\section*{Gate charge of an undoped surrounding-gate p-channel MOSFET}

The quasi-static gate charge of a long, undoped nanowire transistor is a closed function of the hole charge densities at the source and drain ends of the channel. The derivation has four steps: the radial Poisson equation gives the surface potential, the gate dielectric links it to the gate voltage, current continuity converts position into charge, and two elementary integrals give the result.

\section{Premises and sign conventions}

The wire is a cylinder of radius \(R\) and permittivity \(\varepsilon_s\), surrounded by a dielectric of thickness \(t\) and permittivity \(\varepsilon_{ox}\), and then by the gate. The coordinate \(x\) runs along the wire from the source end, \(x=0\), to the drain end, \(x=L\). The radial coordinate is \(r\). The premises are as follows.

\begin{enumerate}
\item The wire contains no dopants, and the electron density is left out of the space charge. The dielectric and its interfaces carry no charge.
\item Holes obey Boltzmann statistics, without quantum confinement. The elementary charge is \(e\), the thermal voltage is \(U_T=k_BT/e\), and the intrinsic density is \(n_i\).
\item The channel is gradual: the axial derivatives of the field are dropped from the Poisson equation, and the hole quasi-Fermi potential \(\phi_p\) depends on \(x\) alone.
\item The hole mobility \(\mu\) is constant and obeys the Einstein relation. Generation, recombination and gate leakage are absent.
\item The terminal voltages vary so slowly that the charge at each instant is the steady-state charge for the voltages at that instant. Charge outside the section \(0\le x\le L\) is not counted.
\end{enumerate}

All voltages refer to the source. The source-to-gate voltage is \(V_{SG}=-V_G\), and the source-to-drain voltage is \(V_{SD}\ge 0\). The channel voltage is defined by
\begin{equation}
V(x)=-\phi_p(x),\qquad V(0)=0,\qquad V(L)=V_{SD}.
\end{equation}
The hole charge per unit area of the wire surface is the positive quantity
\begin{equation}
Q(x)=\frac{1}{R}\int_0^R e\,p(r,x)\,r\,dr .
\end{equation}
Its values at the two ends are \(Q_s=Q(0)\) and \(Q_d=Q(L)\). Since holes are the only charge counted in the wire and the dielectric is charge-free, the balancing charge on the gate is negative, and \(Q_G\) denotes its magnitude.

\section{Surface potential from the Poisson equation}

The zero of the electrostatic potential \(\psi\) is chosen so that
\begin{equation}
p=n_i\exp(y),\qquad y=\frac{\phi_p-\psi}{U_T}.
\end{equation}
At fixed \(x\), the Poisson equation for \(\psi\) has the right-hand side \(-ep/\varepsilon_s\). Since \(\phi_p\) does not depend on \(r\), it becomes
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{dy}{dr}\right)=\delta\,\exp(y),
\qquad \delta=\frac{e n_i}{\varepsilon_sU_T}.
\end{equation}
Multiplying by \(r\) and integrating from the axis, where \(r\,dy/dr\) vanishes, to the surface gives
\begin{equation}
R\left.\frac{dy}{dr}\right|_{R}
=\frac{1}{\varepsilon_sU_T}\int_0^R e\,p\,r\,dr
=\frac{QR}{\varepsilon_sU_T}.
\end{equation}
This relation suggests the charge scale and the normalized charge
\begin{equation}
Q_0=\frac{4\varepsilon_sU_T}{R},\qquad u=\frac{Q}{Q_0},
\end{equation}
with which the slope at the surface is
\begin{equation}
R\left.\frac{dy}{dr}\right|_{R}=4u .
\end{equation}

A second relation, between slope and potential, comes from a change of variables. Let
\begin{equation}
s=\ln\frac rR,\qquad w=y+\ln(\delta R^2)+2s .
\end{equation}
Because \(r\,d/dr=d/ds\), the Poisson equation multiplied by \(r^2\) reads \(d^2y/ds^2=\delta r^2\exp(y)\). The term \(2s\) has no second derivative, and \(\delta r^2\exp(y)=\exp(w)\), so that
\begin{equation}
\frac{d^2w}{ds^2}=\exp(w).
\end{equation}
Multiplication by \(dw/ds\) and integration give
\begin{equation}
\frac12\left(\frac{dw}{ds}\right)^2=\exp(w)+C .
\end{equation}
On the axis, \(s\to-\infty\). There \(y\) stays finite and \(dy/ds=r\,dy/dr\) tends to zero, so \(dw/ds\to2\) and \(\exp(w)\to0\). Hence \(C=2\), and
\begin{equation}
\left(\frac{dw}{ds}\right)^2=4+2\exp(w).
\end{equation}
At the surface \(s=0\), the slope is \(dw/ds=2+4u\). Inserting it gives
\begin{equation}
\delta R^2\exp(y_s)=\frac{(2+4u)^2-4}{2}=8u(1+u),
\end{equation}
where \(y_s=y(R)\). The logarithm is
\begin{equation}
y_s=\ln\frac{8}{\delta R^2}+\ln\frac{Q}{Q_0}+\ln\left(1+\frac{Q}{Q_0}\right).
\end{equation}

The full radial profile that belongs to this surface value is
\begin{equation}
\delta R^2\exp[y(r)]=\frac{8b}{(1-b\,r^2/R^2)^2},\qquad b=\frac{u}{1+u}.
\end{equation}
Substitution confirms that it satisfies the Poisson equation, is regular on the axis and has the surface slope \(4u/R\). It also gives the ratio of the hole densities at the surface and on the axis:
\begin{equation}
\frac{p(R)}{p(0)}=\frac{1}{(1-b)^2}=(1+u)^2 .
\end{equation}
For \(Q\ll Q_0\) the holes therefore fill the cross-section almost uniformly, and for \(Q\gg Q_0\) the surface density far exceeds the axial density.

\section{Relation between charge and voltage}

In the charge-free dielectric, the product of \(r\) and the radial displacement is constant. Gauss's law at the wire surface fixes that product at \(RQ\). The potential drop from the wire surface to the gate side is then
\begin{equation}
\int_R^{R+t}\frac{RQ}{\varepsilon_{ox}r}\,dr=\frac{Q}{C_{ox}},
\qquad
C_{ox}=\frac{\varepsilon_{ox}}{R\ln(1+t/R)} .
\end{equation}
Here \(C_{ox}\) is the dielectric capacitance per unit area of the wire surface.

Let \(\Delta\phi\) be the constant offset between the applied gate voltage and the potential on the gate side of the dielectric, so that this potential is \(V_G-\Delta\phi\). The drop across the dielectric then obeys
\begin{equation}
\psi_s-(V_G-\Delta\phi)=\frac{Q}{C_{ox}} .
\end{equation}
The surface potential is \(\psi_s=\phi_p-U_Ty_s=-V-U_Ty_s\). Inserting it and \(V_G=-V_{SG}\) yields
\begin{equation}
V_{SG}+\Delta\phi-V=\frac{Q}{C_{ox}}+U_Ty_s .
\end{equation}
The constant part of \(y_s\) moves to the left-hand side:
\begin{equation}
V_{SG}-V_0-V=\frac{Q}{C_{ox}}+U_T\ln\frac{Q}{Q_0}
+U_T\ln\left(1+\frac{Q}{Q_0}\right),
\end{equation}
\begin{equation}
V_0=-\Delta\phi+U_T\ln\frac{8\varepsilon_sU_T}{e n_iR^2}.
\end{equation}
The right-hand side of the charge equation rises strictly from \(-\infty\) to \(+\infty\) as \(Q\) runs from zero to infinity. Each channel voltage thus has one positive solution \(Q\), and this solution falls as \(V\) rises. Setting \(V=0\) gives \(Q_s\), and setting \(V=V_{SD}\) gives \(Q_d\).

At fixed terminal voltages, differentiation along the channel gives
\begin{equation}
dV=-m(Q)\,dQ,\qquad
m(Q)=\frac1{C_{ox}}+\frac{U_T}{Q}+\frac{U_T}{Q+Q_0}.
\end{equation}

\section{From position to charge}

The axial hole current density is the sum of drift and diffusion,
\begin{equation}
J=-e\mu p\frac{d\psi}{dx}-e\mu U_T\frac{dp}{dx}.
\end{equation}
Since \(dp/dx=(p/U_T)(d\phi_p/dx-d\psi/dx)\), the two terms in \(\psi\) cancel:
\begin{equation}
J=-e\mu p\frac{d\phi_p}{dx}=e\mu p\frac{dV}{dx}.
\end{equation}
Integration over the cross-section gives the current from source to drain,
\begin{equation}
I=2\pi R\mu\,Q\frac{dV}{dx}.
\end{equation}
In steady state, without generation, recombination or leakage, \(I\) is the same at every \(x\). For \(V_{SD}>0\) it is positive, and the length element becomes
\begin{equation}
dx=\frac{2\pi R\mu}{I}\,Q\,dV=-\frac{2\pi R\mu}{I}\,Q\,m(Q)\,dQ .
\end{equation}
Integrating from source to drain and reversing the limits to absorb the minus sign gives
\begin{equation}
L=\frac{2\pi R\mu}{I}\int_{Q_d}^{Q_s}Q\,m(Q)\,dQ .
\end{equation}

The displacement flux that leaves the wire ends on the gate. The gate charge per unit length is therefore \(-2\pi RQ\), and its total magnitude is
\begin{equation}
Q_G=2\pi R\int_0^LQ\,dx
=2\pi R\,\frac{2\pi R\mu}{I}\int_{Q_d}^{Q_s}Q^2m(Q)\,dQ .
\end{equation}
Dividing by the expression for \(L\) removes both the current and the mobility:
\begin{equation}
\frac{Q_G}{2\pi RL}=
\frac{\displaystyle\int_{Q_d}^{Q_s}Q^2m(Q)\,dQ}
{\displaystyle\int_{Q_d}^{Q_s}Q\,m(Q)\,dQ}.
\end{equation}

\section{The two integrals}

The integrand of the denominator is
\begin{equation}
Q\,m(Q)=\frac{Q}{C_{ox}}+U_T+U_T\frac{Q}{Q+Q_0},
\qquad
\frac{Q}{Q+Q_0}=1-\frac{Q_0}{Q+Q_0}.
\end{equation}
Term-by-term integration gives the antiderivative
\begin{equation}
G(Q)=\frac{Q^2}{2C_{ox}}
+U_T\left[2Q-Q_0\ln\left(1+\frac{Q}{Q_0}\right)\right].
\end{equation}
The integrand of the numerator is
\begin{equation}
Q^2m(Q)=\frac{Q^2}{C_{ox}}+U_TQ+U_T\frac{Q^2}{Q+Q_0},
\end{equation}
and polynomial division gives
\begin{equation}
\frac{Q^2}{Q+Q_0}=Q-Q_0+\frac{Q_0^2}{Q+Q_0}.
\end{equation}
The two terms linear in \(Q\) add up to \(2U_TQ\), which integrates to \(U_TQ^2\). Hence
\begin{equation}
F(Q)=\frac{Q^3}{3C_{ox}}
+U_T\left[Q^2-Q_0Q+Q_0^2\ln\left(1+\frac{Q}{Q_0}\right)\right].
\end{equation}
The logarithms are written with a dimensionless argument. Replacing \(\ln(1+Q/Q_0)\) by \(\ln(Q+Q_0)\), with charges measured in a fixed unit, adds constants to \(F\) and \(G\) that cancel in the differences. The gate charge is
\begin{equation}
\boxed{\;Q_G=2\pi RL\,\frac{F(Q_s)-F(Q_d)}{G(Q_s)-G(Q_d)}\;}
\end{equation}
For \(V_{SD}\to0\), the quotient tends to \(F'(Q_s)/G'(Q_s)=Q_s\), and \(Q_G\to2\pi RLQ_s\), the charge of a uniform channel.

\section{Bounds and limiting cases}

Write \(\bar Q=Q_G/(2\pi RL)\) for the mean charge density along the channel, and let \(Q_d<Q_s\). The quotient of integrals shows that \(\bar Q\) is the mean of \(Q\) over the interval from \(Q_d\) to \(Q_s\) with weight \(Q\,m(Q)\).

This weight increases with \(Q\). By Chebyshev's integral inequality, an increasing weight raises the mean above that of a uniform weight, which is the midpoint. The weight is also the product of \(Q\) and the decreasing function \(m(Q)\). By the same inequality, the factor \(m\) lowers the mean below that obtained with weight \(Q\) alone. Together,
\begin{equation}
\frac{Q_s+Q_d}{2}<\bar Q<
\frac23\,\frac{Q_s^3-Q_d^3}{Q_s^2-Q_d^2}.
\end{equation}

Both bounds are limits of the result. To see this, set \(a=Q_0/(C_{ox}U_T)\) and write \(F=U_TQ_0^2f(u)\) and \(G=U_TQ_0\,g(u)\), where
\begin{equation}
f=\frac{a u^3}{3}+u^2-u+\ln(1+u),\qquad
g=\frac{a u^2}{2}+2u-\ln(1+u).
\end{equation}
Keep \(a\) and the ratio \(Q_d/Q_s\) fixed.

\begin{itemize}
\item For \(u\to0\) at both ends, \(f/u^2\to1/2\) and \(g/u\to1\). Then \(\bar Q/Q_s\) tends to \((1+Q_d/Q_s)/2\), the lower bound.
\item For \(u\to\infty\) at both ends, \(f/u^3\to a/3\) and \(g/u^2\to a/2\). Then \(\bar Q/Q_s\) tends to the upper bound divided by \(Q_s\). If \(Q_d/Q_s\) is afterwards taken to zero, the gate charge becomes \((2/3)\,2\pi RLQ_s\).
\end{itemize}

\section{Numerical illustration: Ge nanowire with HfO\(_2\)}

Consider an undoped Ge wire with \(R\) = 10 nm, \(L\) = 200 nm and an HfO\(_2\) layer of thickness \(t\) = 3 nm, at 300 K. The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute). The relative permittivity of the HfO\(_2\) layer is an assumed model parameter, 20. The bias is \(V_{SG}-V_0\) = 0.2 V and \(V_{SD}\) = 0.15 V. Specifying the gate bias relative to \(V_0\) makes values for \(n_i\) and \(\Delta\phi\) unnecessary.

In normalized form, the charge equation to be solved at each end is
\begin{equation}
a u+\ln u+\ln(1+u)=\frac{V_{SG}-V_0-V}{U_T}.
\end{equation}
The steps give the following values, where \(\Delta f\) and \(\Delta g\) are the source values minus the drain values.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\ \hline
\(U_T\) & 25.9 & mV\\
\(C_{ox}\) & 0.0675 & F/m\(^2\)\\
\(Q_0\) & 0.00148 & C/m\(^2\)\\
\(a\) & 0.850 & 1\\
\(u\) at the source & 5.07 & 1\\
\(u\) at the drain & 1.17 & 1\\
\(Q_s\) & 0.00752 & C/m\(^2\)\\
\(Q_d\) & 0.00174 & C/m\(^2\)\\
\(\Delta f\) & 57.9 & 1\\
\(\Delta g\) & 17.1 & 1\\
\end{tabular}
\end{center}

The mean charge density is \(\bar Q=Q_0\,\Delta f/\Delta g\) = 0.00502 C/m\(^2\). It lies between the lower bound of 0.00463 C/m\(^2\) and the upper bound of 0.00523 C/m\(^2\). Multiplication by the wire surface \(2\pi RL\) gives the magnitude of the gate charge in this model:

\begin{center}
\(Q_G\) = 6.31 × 10⁻¹⁷ C.
\end{center}

The charge on the gate is negative, and it balances a mean number of 394 holes in the channel.

The plot below shows \(\bar Q\) and its two bounds, each divided by \(Q_s\), as functions of \(V_{SD}\) for the same wire and temperature, with \(V_{SG}-V_0\) held at 0.2 V. All three start near 1, the value for a uniform channel, and fall as the drain end loses charge. They then level off, the bounds near 1/2 and 2/3, with \(\bar Q/Q_s\) between them.

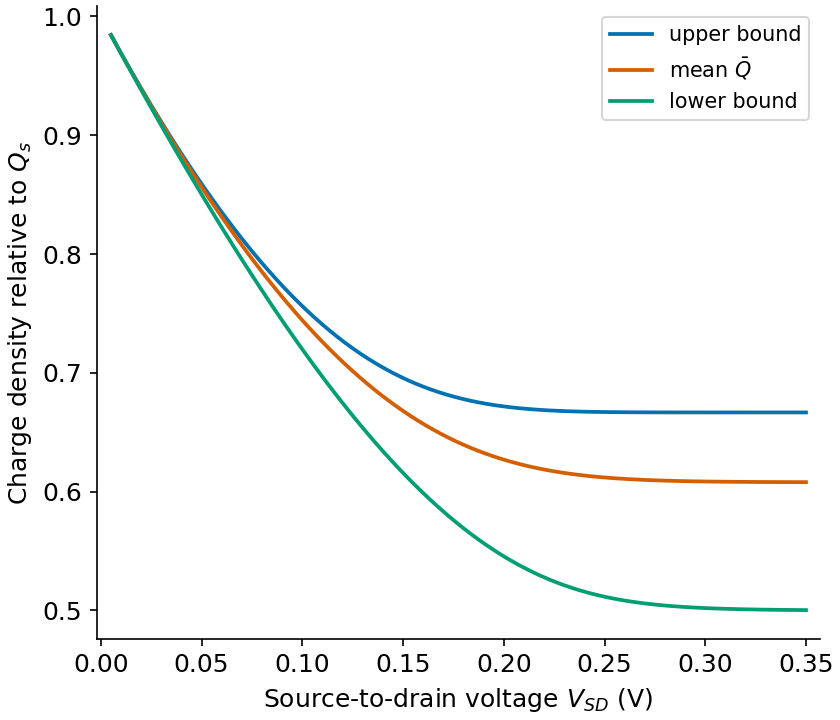

